\section{Reading a nitride corner: envelope formula and inverse problem}

\subsection{Conventions}

A film grows by LPCVD on the top corner of a step. The cross-section is the graph $y(x,t)$, with solid below it, $y$ pointing up and the original corner at the origin. The terrace lies at $x<0$ and the wall, of slope $-m$ with $m>0$, at $x>0$:
\begin{equation}
y(x,0)=\min(0,-mx).
\end{equation}
The terrace and the wall are treated as unbounded. The local growth rate depends on the slope $p=y_x$ alone:
\begin{equation}
y_t=F(y_x),
\end{equation}
where $F$ is continuous and $y$ is the viscosity solution. The speed along the surface normal is $F(p)/\sqrt{1+p^2}$.

\subsection{The problem}

The readings below were made up for this exercise and rounded to whole nanometres. The positions $x$ are preset and taken as exact. The heights have independent errors with standard error $\sigma=1$ nm, rounding included. The deposition time is $t=3000$ s with standard error $\sigma_t=12$ s, independent of the heights.

\begin{center}
\begin{tabular}{llrr}
Reading & Location & $x$ (nm) & $y$ (nm)\\ \hline
$T$ & terrace facet & $-100$ & $155$\\
$1$ & rounded region & $120$ & $97$\\
$A$ & wall facet, upper & $170$ & $2$\\
$B$ & wall facet, lower & $270$ & $-212$
\end{tabular}
\end{center}

The model has an isotropic normal rate $R$ and a possible vertical contribution $V$:
\begin{equation}
F(p)=R\sqrt{1+p^2}+V .
\end{equation}
Its normal speed is $R+V\cos\theta$, where $\tan\theta=|p|$. Find $m$, decide whether the readings call for a nonzero $V$, and find $R$ with its standard error.

\subsection{Which slopes survive}

For continuous $F$ and concave, Lipschitz initial data, Hopf's formula gives the viscosity solution as
\begin{equation}
y(x,t)=\inf_p\,[\,px-y_{0*}(p)+tF(p)\,],\qquad
y_{0*}(p)=\inf_x\,[\,px-y(x,0)\,].
\end{equation}
Here $px-y(x,0)=\max(px,(p+m)x)$. For $-m\le p\le0$ this is nonnegative and vanishes at $x=0$, so $y_{0*}(p)=0$. For any other $p$ it is unbounded below, so $y_{0*}(p)=-\infty$ and that slope drops out. Hence
\begin{equation}
y(x,t)=\min_{-m\le p\le 0}\,[\,px+tF(p)\,].
\end{equation}

Let $F^{c}$ be the lower convex envelope of $F$ on $[-m,0]$, that is, the largest convex function not above $F$. Suppose $p$ attains the minimum at $x$. Then every $q$ in $[-m,0]$ obeys
\begin{equation}
F(q)\ge F(p)-\frac{x}{t}(q-p).
\end{equation}
The right side is affine in $q$, hence convex, and does not exceed $F$. It therefore does not exceed $F^{c}$ either. At $q=p$ this gives $F^{c}(p)\ge F(p)$, and so $F^{c}(p)=F(p)$.

The minimising $p$ is also the slope of the profile. For every $x'$ we have $y(x',t)\le px'+tF(p)$, with equality at $x'=x$. Where $y$ is differentiable, this forces $y_x=p$. Every slope that appears is thus one at which $F$ touches its lower convex envelope. This is the facet selection.

The converse question is what a profile tells us about $F$. An affine function lies below $F$ exactly when it lies below $F^{c}$, so both functions produce the same profile. Since a continuous convex function on an interval is the supremum of its affine minorants,
\begin{equation}
tF^{c}(p)=\sup_x\,[\,y(x,t)-px\,],\qquad -m\le p\le0 .
\end{equation}
A complete profile determines the envelope, and two rate functions with the same envelope cannot be told apart from it.

\subsection{First inference: a sharp edge or a fan of slopes?}

This step uses no particular form of $F$. The two end slopes are always candidates in the minimum, so
\begin{equation}
y(x,t)\le\min\,[\,tF(0),\;-mx+tF(-m)\,].
\end{equation}
Equality holds at $x$ if an end slope is selected there. A height below both lines therefore proves that an intermediate slope has won.

Write $L=x_B-x_A$. The wall readings give
\begin{equation}
m=\frac{y_A-y_B}{L},\qquad \sigma_m=\frac{\sqrt2\,\sigma}{L},
\end{equation}
so $m=2.14\pm0.014$. The wall angle from the horizontal is $\arctan m=65.0^\circ$, with standard error $\sigma_m/(1+m^2)$ in radians, or $0.15^\circ$.

Extended back to $x_1$, the wall line has height $y_A+k(y_A-y_B)$, where $k=(x_A-x_1)/L$. This is $109$ nm, which is below the terrace height $y_T$. The measured point lies lower still, by
\begin{equation}
D=(1+k)y_A-ky_B-y_1,\qquad
\sigma_D=\sigma\sqrt{(1+k)^2+k^2+1}.
\end{equation}
The second expression follows because $D$ is linear in three independent heights. The values are $D=12$ nm and $\sigma_D=1.9$ nm. The gap is $6.4$ standard errors, so we reject a profile made of the two end facets alone.

\subsection{The profile of the model}

Put $r=Rt$ and $b=Vt$, with $r>0$. Then
\begin{equation}
F''(p)=R(1+p^2)^{-3/2}>0,
\end{equation}
so $F=F^{c}$ and no slope in $[-m,0]$ is skipped. The quantity to minimise is $px+r\sqrt{1+p^2}+b$. Setting its derivative to zero gives
\begin{equation}
x+\frac{rp}{\sqrt{1+p^2}}=0
\quad\Longrightarrow\quad
p=-\frac{x}{\sqrt{r^2-x^2}} .
\end{equation}
This $p$ lies in $[-m,0]$ for $0\le x\le x_*$, with $x_*=rm/\sqrt{1+m^2}$. To the left of this interval the minimum sits at $p=0$, to the right at $p=-m$. Substitution yields
\begin{equation}
y=\begin{cases}
r+b, & x\le 0,\\
b+\sqrt{r^2-x^2}, & 0\le x\le x_*,\\
-mx+b+r\sqrt{1+m^2}, & x\ge x_* .
\end{cases}
\end{equation}
The middle piece is a circular arc of radius $r$ centred at $(0,b)$. For purely isotropic growth, $V=0$, the centre is the original corner. A vertical contribution shifts the centre vertically by $Vt$ and leaves the radius unchanged.

\subsection{Second inference: where is the centre?}

Let $d=y_T-y_1$ be the drop from the terrace to point 1. The first two pieces of the profile give $d=r-\sqrt{r^2-x_1^2}$, in which $b$ has cancelled. Isolating the root and squaring,
\begin{equation}
r=\frac{x_1^2+d^2}{2d},\qquad b=y_T-r .
\end{equation}
The readings give $r=153.1$ nm and $b=1.9$ nm.

For the errors, set $\rho=r/d$. Differentiation gives $\partial r/\partial d=1-\rho$. Since $d$ rises with $y_T$ and falls with $y_1$,
\begin{equation}
\frac{\partial r}{\partial y_T}=1-\rho,\quad
\frac{\partial r}{\partial y_1}=\rho-1,\quad
\frac{\partial b}{\partial y_T}=\rho,\quad
\frac{\partial b}{\partial y_1}=1-\rho .
\end{equation}
To first order in the errors,
\begin{equation}
\sigma_r=\sqrt2\,\sigma\,|1-\rho|,\qquad
\sigma_b=\sigma\sqrt{\rho^2+(1-\rho)^2},
\end{equation}
\begin{equation}
\mathrm{cov}(r,b)=\sigma^2(1-\rho)(2\rho-1).
\end{equation}
With $\rho=2.64$ these give $\sigma_r=2.3$ nm and $\sigma_b=3.1$ nm. The correlation coefficient is $-0.974$: a smaller radius is offset by a higher centre.

The estimate of $b$ differs from zero by less than one standard error. The readings therefore do not call for a vertical contribution. From here on $V=0$ is a premise, compatible with the data but not proved by them.

\subsection{Third inference: the isotropic rate}

With $b=0$, each of the first two readings yields a radius by itself:
\begin{equation}
r_T=y_T,\qquad r_1=\sqrt{x_1^2+y_1^2}.
\end{equation}
Their standard errors are $\sigma$ and $\sigma y_1/r_1$, because $\partial r_1/\partial y_1=y_1/r_1$. Weighting by inverse variance, with $w=(r_1/y_1)^2$ held at its measured value,
\begin{equation}
\hat r=\frac{r_T+w\,r_1}{1+w},\qquad
\sigma_{\hat r}=\frac{\sigma}{\sqrt{1+w}} .
\end{equation}
The result is $\hat r=154.5\pm0.53$ nm. Fixing the centre has reduced the standard error of the radius by a factor of $4.4$.

The rate is $R=\hat r/t$, and the error in time enters through $\partial R/\partial t=-\hat r/t^2$:
\begin{equation}
\sigma_R^2=\left(\frac{\sigma_{\hat r}}{t}\right)^2
+\left(\frac{\hat r\,\sigma_t}{t^2}\right)^2 .
\end{equation}
This gives
\begin{equation}
R=3.09\pm0.016\ \text{nm/min}.
\end{equation}
The second term is the larger one, so reducing $\sigma_t$ by a given fraction would lower $\sigma_R$ more than reducing $\sigma_{\hat r}$ by the same fraction.

The premise $V=0$ has its own price. If the true centre were at height $b$, then $r_T$ would shift by $b$ and $r_1$ by $by_1/r_1$ to first order. With $w$ fixed, the radius would be overestimated by
\begin{equation}
\delta\hat r=\frac{1+w\,y_1/r_1}{1+w}\,b=0.734\,b .
\end{equation}
For $b=\sigma_b$ the shift is $2.3$ nm, which exceeds $\sigma_{\hat r}$. The error quoted for $R$ is therefore conditional on isotropic growth.

\subsection{An independent check from the wall}

The wall heights have so far supplied $m$ but no radius. For $b=0$ the third piece of the profile gives
\begin{equation}
r_w=\frac{y_A+mx_A}{\sqrt{1+m^2}},
\end{equation}
the distance from the original corner to the wall line. The slope itself depends on $y_A$ and $y_B$, so its error must be included. With
\begin{equation}
g=\frac{\partial r_w}{\partial m}=\frac{x_A-my_A}{(1+m^2)^{3/2}},
\end{equation}
the chain rule gives
\begin{equation}
\frac{\partial r_w}{\partial y_A}=\frac{1}{\sqrt{1+m^2}}+\frac gL,\qquad
\frac{\partial r_w}{\partial y_B}=-\frac gL,
\end{equation}
\begin{equation}
\sigma_w=\sigma\sqrt{\left(\frac{1}{\sqrt{1+m^2}}+\frac gL\right)^2+\left(\frac gL\right)^2}.
\end{equation}
The value is $r_w=154.9\pm0.56$ nm. It shares no reading with $\hat r$, so the variance of $r_w-\hat r$ is $\sigma_w^2+\sigma_{\hat r}^2$. The difference is $0.36$ nm, within its standard error of $0.77$ nm.

The assignment of readings to pieces must also be consistent. The fitted arc ends at $x_*=140$ nm, between $x_1$ and $x_A$. Point 1 thus lies on the arc, and $A$ and $B$ lie on the wall facet, as assumed.

Do the readings follow a rounded corner or a sharp one? The plot compares the isotropic profile with its two end facets extended until they meet, both for $V=0$, $\hat r=154.5$ nm and $m=2.14$. Readings $T$ and $A$ lie where the two curves coincide, while point 1 lies clearly below the extended facets and close to the arc.

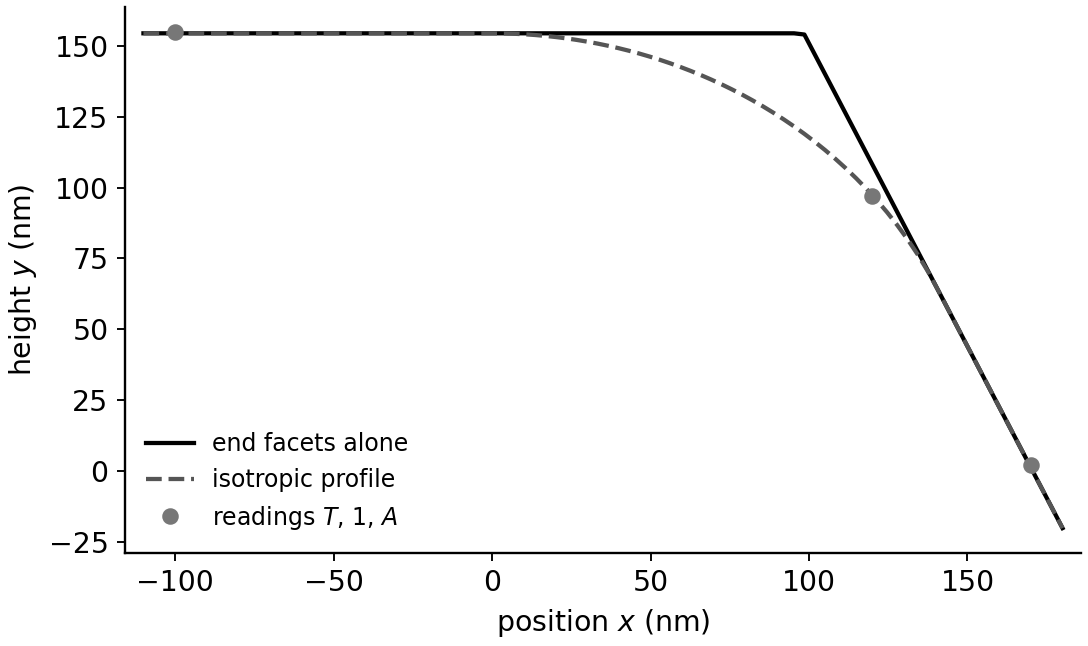

\subsection{Answer}

\begin{center}
\begin{tabular}{lll}
Quantity & Estimate & Standard error\\ \hline
$m$ & $2.14$ & $0.014$\\
$b=Vt$, centre free & $1.9$ nm & $3.1$ nm\\
$R$, with $V=0$ & $3.09$ nm/min & $0.016$ nm/min
\end{tabular}
\end{center}

The recovered profile between the facets is
\begin{equation}
x^2+y^2=(Rt)^2,\qquad 0\le x\le \frac{m\,Rt}{\sqrt{1+m^2}} .
\end{equation}
Its slope runs continuously from $0$ to $-m$, because the isotropic rate function is strictly convex.